\section*{Can an isothermal nitride CVD reactor have three steady states?}

I am modelling the deposition of tantalum nitride from $\mathrm{TaCl_5}$ and excess ammonia in a well-stirred reactor at fixed temperature. The chloride blocks the sites that ammonia needs, so I describe its consumption per unit surface area by
\begin{equation}
r(P)=\frac{kP}{(1+KP)^2},
\label{eq:rate}
\end{equation}
where $P$ is the partial pressure of $\mathrm{TaCl_5}$ in the reactor. My feed has $KP_{\mathrm{in}}=20$. Depending on the starting guess, my solver returns different outlet pressures for the same flow.

I have been told that three steady states are possible when $KP_{\mathrm{in}}>8$. But the rate \eqref{eq:rate} already falls with pressure once $KP>1$. Why is the threshold 8 and not 1, and which of the three states can the reactor hold?

\section*{Answer}

The threshold is 8. A falling rate is necessary for multiplicity, but it must also fall steeply enough compared with the supply of fresh chloride. The mole balance turns this into a quadratic inequality, and the same calculation shows that the middle state is unstable.

\subsection*{Premises}

\begin{enumerate}
\item The gas is ideal and perfectly mixed, so the outlet has the same composition as the reactor. The temperature $T$, gas volume $V$ and reactive area $A$ are fixed.
\item The volumetric flow $Q$, measured at reactor temperature and total pressure, is the same at inlet and outlet. $P_{\mathrm{in}}$ is the partial pressure of $\mathrm{TaCl_5}$ in the feed under these conditions.
\item Ammonia is in such excess that its partial pressure $P_{\mathrm N}$ is treated as constant.
\item $\mathrm{TaCl_5}$ is consumed by the surface reaction alone. Both reactants adsorb on the same kind of site in Langmuir equilibrium, one site per molecule, and products occupy no sites.
\item For the time-dependent part, the coverages follow the gas pressure instantly, and the amount of chloride stored on the surface is left out of the balance.
\end{enumerate}

Premises 3 and 4 give your rate law. Let $K_{\mathrm T}$ and $K_{\mathrm N}$ be the adsorption constants of chloride and ammonia, and write $n=K_{\mathrm N}P_{\mathrm N}$. The fraction of empty sites is $1/(1+n+K_{\mathrm T}P)$, and the two coverages are $K_{\mathrm T}P$ and $n$ times this fraction. If the reaction rate is $k_s$ times the product of the coverages, then
\begin{equation}
r=\frac{k_sK_{\mathrm T}n\,P}{(1+n+K_{\mathrm T}P)^2}
=\frac{kP}{(1+KP)^2},
\qquad
k=\frac{k_sK_{\mathrm T}n}{(1+n)^2},\quad
K=\frac{K_{\mathrm T}}{1+n}.
\end{equation}
Thus $k$ and $K$ are constants at fixed temperature and ammonia pressure.

\subsection*{The mole balance}

The reactor contains $PV/(R T)$ moles of $\mathrm{TaCl_5}$, with $R$ the gas constant. Inflow minus outflow minus consumption gives
\begin{equation}
\frac{V}{R T}\frac{dP}{dt}
=\frac{Q}{R T}(P_{\mathrm{in}}-P)-\frac{AkP}{(1+KP)^2}.
\end{equation}
Multiply by $R T/(QP_{\mathrm{in}})$ and define
\begin{equation}
x=\frac{P}{P_{\mathrm{in}}},\qquad
\tau=\frac{Qt}{V},\qquad
\beta=KP_{\mathrm{in}},\qquad
\mathrm{Da}=\frac{AkR T}{Q}.
\end{equation}
The Damk\"ohler number $\mathrm{Da}$ compares the uninhibited consumption with the flow. The balance becomes
\begin{equation}
\frac{dx}{d\tau}=f(x)=1-x-\frac{\mathrm{Da}\,x}{(1+\beta x)^2}.
\label{eq:dyn}
\end{equation}
All parameters are positive. At $x=0$ we have $f=1$, and for $x\ge 1$ we have $f<0$. Every physical steady state therefore lies in $0<x<1$.

\subsection*{Counting the steady states}

In this interval, $f(x)=0$ can be solved for the Damk\"ohler number:
\begin{equation}
\mathrm{Da}=D(x)=\frac{(1-x)(1+\beta x)^2}{x}.
\label{eq:D}
\end{equation}
The number of steady states is the number of times that $D(x)$ takes the prescribed value $\mathrm{Da}$. Since $D\to\infty$ as $x\to0^+$ and $D\to0$ as $x\to1^-$, continuity guarantees at least one steady state for every $\mathrm{Da}>0$. A second one requires $D$ to turn around somewhere.

Take the logarithmic derivative:
\begin{equation}
\frac{D'}{D}=-\frac{1}{1-x}+\frac{2\beta}{1+\beta x}-\frac1x
=\frac{2\beta x(1-x)-(1+\beta x)}{x(1-x)(1+\beta x)}.
\end{equation}
The first and last terms were combined through $1/(1-x)+1/x=1/[x(1-x)]$. Multiplying by $D$ gives
\begin{equation}
D'(x)=-\frac{1+\beta x}{x^2}\,q(x),\qquad
q(x)=2\beta x^2-\beta x+1.
\label{eq:Dp}
\end{equation}
The prefactor of $q$ is negative, so the sign of $q$ decides. Completing the square,
\begin{equation}
q(x)=2\beta\left(x-\frac14\right)^2+1-\frac{\beta}{8}.
\label{eq:square}
\end{equation}

\textbf{If $\beta<8$,} then $q>0$ everywhere and $D$ decreases strictly. There is one steady state for every $\mathrm{Da}$.

\textbf{If $\beta=8$,} then $q$ vanishes at the single point $x=1/4$ and is positive elsewhere. $D$ still decreases strictly, so there is still one steady state.

\textbf{If $\beta>8$,} then $q$ has two distinct zeros,
\begin{equation}
x_\pm=\frac14\left(1\pm\sqrt{1-\frac8\beta}\right),
\qquad 0<x_-<\frac14<x_+<\frac12.
\label{eq:xpm}
\end{equation}
Between them $q<0$. Hence $D$ falls from infinity to a local minimum at $x_-$, rises to a local maximum at $x_+$, and then falls to zero. Every value with
\begin{equation}
D(x_-)<\mathrm{Da}<D(x_+)
\label{eq:window}
\end{equation}
is taken once on each of the three monotonic pieces, which gives three steady states.

Counting the steady states means counting how often $D(x)$ meets a horizontal line at the prescribed $\mathrm{Da}$, and the figure shows $D(x)$ for $\beta=4$, $8$ and 20 with such a line at an assumed $\mathrm{Da}=100$. For $\beta=4$ the curve only falls, and for $\beta=8$ it levels off at $x=1/4$ without turning around. For $\beta=20$ it has a minimum and a maximum, and the line cuts it three times.

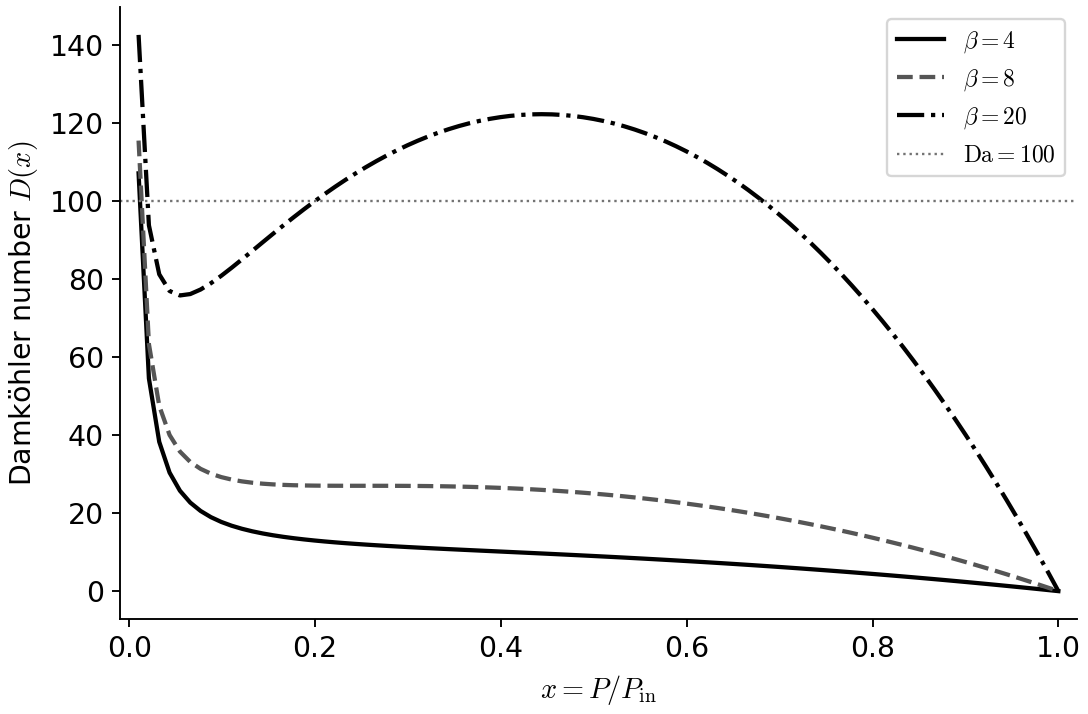

This proves both directions: three steady states exist for some Damk\"ohler number if and only if
\begin{equation}
\boxed{KP_{\mathrm{in}}>8.}
\end{equation}
For a particular reactor, $\mathrm{Da}$ must also lie in the window \eqref{eq:window}.

\subsection*{Why 8 and not 1}

Use $y=KP=\beta x$, the quantity that measures inhibition inside the reactor. Multiplying the steady balance by $\beta$ gives
\begin{equation}
\beta-y=\mathrm{Da}\,\frac{y}{(1+y)^2}.
\label{eq:line}
\end{equation}
The left side is the net supply, a straight line of slope $-1$ in $y$. The right side is the consumption curve. At an edge of the window two steady states merge, so the line touches the curve and the slopes agree:
\begin{equation}
-1=\mathrm{Da}\,\frac{1-y}{(1+y)^3}
\quad\Longrightarrow\quad
\mathrm{Da}=\frac{(1+y)^3}{y-1}.
\label{eq:foldDa}
\end{equation}
Positive $\mathrm{Da}$ requires $y>1$. This is your observation that the rate must be falling. Now insert \eqref{eq:foldDa} into \eqref{eq:line}:
\begin{equation}
\beta=y+\frac{y(1+y)}{y-1}=\frac{2y^2}{y-1}
=8+\frac{2(y-2)^2}{y-1}.
\label{eq:foldbeta}
\end{equation}
For $y>1$ the smallest possible value is $\beta=8$, reached at $y=2$. So 1 is the bound on $KP$ \emph{inside} the reactor at a merging point, whereas 8 is the bound on $KP_{\mathrm{in}}$ \emph{in the feed}. At the threshold $KP=2$ inside the reactor, and by \eqref{eq:line} the difference $KP_{\mathrm{in}}-KP=8-2=6$ is the chloride consumed, in units of $1/K$.

Equation \eqref{eq:foldDa} also gives a lower bound on the Damk\"ohler number:
\begin{equation}
\frac{(1+y)^3}{y-1}-27=\frac{(y-2)^2(y+7)}{y-1}\ge0 .
\end{equation}
Both edges of the window therefore lie above 27 when $\beta>8$, and they meet at $\mathrm{Da}=27$ as $\beta\to8$.

\subsection*{Which states can the reactor hold?}

With \eqref{eq:D}, the time-dependent balance \eqref{eq:dyn} can be written as
\begin{equation}
f(x)=g(x)\,[D(x)-\mathrm{Da}],\qquad g(x)=\frac{x}{(1+\beta x)^2}>0.
\end{equation}
At a steady state $x_*$ the bracket vanishes, so differentiation leaves
\begin{equation}
\lambda=f'(x_*)=g(x_*)D'(x_*)
=-1-\mathrm{Da}\,\frac{1-\beta x_*}{(1+\beta x_*)^3}.
\label{eq:lambda}
\end{equation}
A small deviation from $x_*$ evolves as $e^{\lambda\tau}$. Inside the window, $D'<0$ at the outer two states, so they are stable. At the middle state $D'>0$, so it is unstable: a small excess of chloride reduces consumption by more than it reduces the net supply, and the excess grows. The feedback is chemical and needs no change in temperature.

\subsection*{Numbers for your feed}

For $\beta=20$, equation \eqref{eq:xpm} gives the turning points $x_-=0.0564$ and $x_+=0.444$. Their Damk\"ohler numbers follow from \eqref{eq:D}, so three steady states exist for
\begin{equation}
75.8<\mathrm{Da}<122.
\end{equation}

Take an assumed value $\mathrm{Da}=100$, which lies inside this window. Clearing the denominator in \eqref{eq:D} gives the cubic
\begin{equation}
\beta^2x^3+(2\beta-\beta^2)x^2+(1-2\beta+\mathrm{Da})x-1=0.
\end{equation}
It has one root in each of the intervals $(0,x_-)$, $(x_-,x_+)$ and $(x_+,1)$. Solving numerically in each interval, and using \eqref{eq:lambda} for $\lambda$, gives:

\begin{center}
\begin{tabular}{lcccc}
State & $x=P/P_{\mathrm{in}}$ & $KP$ & Chloride consumed, $1-x$ & $\lambda$ \\
\hline
High conversion, stable & $0.0183$ & $0.367$ & $0.982$ & $-25.8$ \\
Middle, unstable & $0.200$ & $4$ & $0.800$ & $1.40$ \\
Low conversion, stable & $0.682$ & $13.6$ & $0.318$ & $-0.597$
\end{tabular}
\end{center}

The roots can be checked against the coefficients of the cubic: their sum must be $1-2/\beta=0.900$ and their product $1/\beta^2=0.00250$.

At steady state the consumption per unit area is $r=QP_{\mathrm{in}}(1-x)/(AR T)$. With identical feed, flow and temperature, the high-conversion state therefore consumes chloride 3.08 times as fast as the low-conversion state. Your solver can return either of them, or the unstable middle root, because all three satisfy the steady balance. In the time-dependent model, a start with $x$ below 0.200 leads to the high-conversion state, and a start above it leads to the low-conversion state.